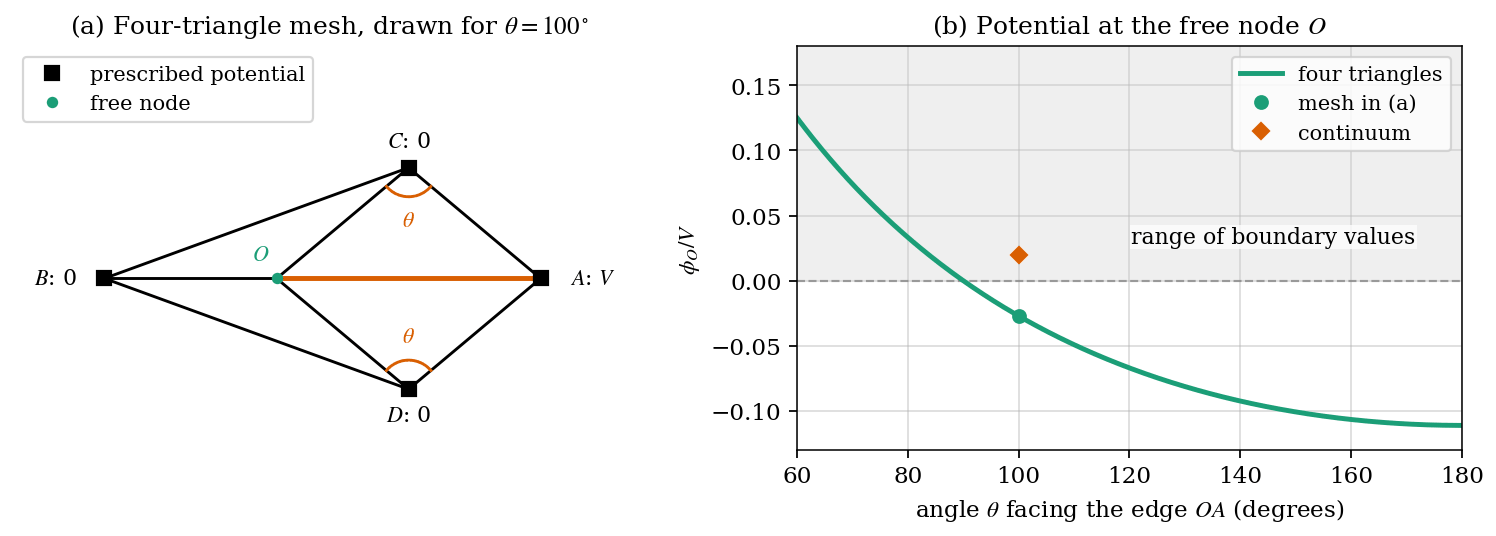

**Task.** Panel (a) shows a charge-free region of uniform permittivity, meshed with linear finite elements. Only $O$ is free to find its potential. Each edge from $O$ acts as a capacitor linking it to a neighbour. From the shape of the mesh alone, order the couplings of $OA$, $OB$ and $OC$ from largest to smallest, and give the sign of each.

**Line of reasoning.** Edge length does not settle the order: $OB$ and $OC$ are equally long, yet their couplings differ. What counts is the pair of angles $\alpha$, $\beta$ that face the edge, one in each adjoining triangle:

$$w=\tfrac12(\cot\alpha+\cot\beta).$$

- $OB$ is faced by the two narrow tips at $C$ and $D$, in the long triangles on the left. Each is $20^\circ$, so $w_{OB}=\cot20^\circ=2.747$.
- $OC$ is faced by a $20^\circ$ tip at $B$ and a wider $40^\circ$ angle at $A$, so $w_{OC}=1.970$. By symmetry, $OD$ has the same coupling.
- $OA$ is faced by the two marked angles $\theta$. Both are obtuse, so $w_{OA}=\cot100^\circ=-0.176$.

The order is $OB > OC > 0 > OA$. One of the capacitors is negative.

**Check against panel (b).** Only $A$ is held at a nonzero potential, so balance at $O$ gives

$$\frac{\phi_O}{V}=\frac{w_{OA}}{w_{OA}+2w_{OC}+w_{OB}}=\frac{-0.176}{6.51}\approx-0.027,$$

which is the height of the teal dot. The denominator is positive for any mesh shape, so the sign of $\phi_O$ is the sign of $\cot\theta$. Follow the curve to the dashed line: it crosses at the angle where the cotangent vanishes and $O$ no longer feels $A$ at all.

**The expectation this corrects.** Many expect a solution that minimizes the electrostatic energy, with no charge inside, to stay between its boundary values. The teal dot is such a minimum, and it lies outside the grey band. In the continuum, any part of a trial potential below the boundary minimum could be cut off, which lowers the energy. Here the cut potential would generally no longer be linear within each triangle, so it is not among the candidates. The only move available is to raise $\phi_O$ itself, which tilts the potential in all four triangles and, in this case, costs energy.

Resetting the negative value to zero would not repair the result either. Compare the dot's distance below the dashed line with the diamond's distance above it: the reset removes only the first part of the error, a little more than half. The rest is still there, with every value now inside the permitted range.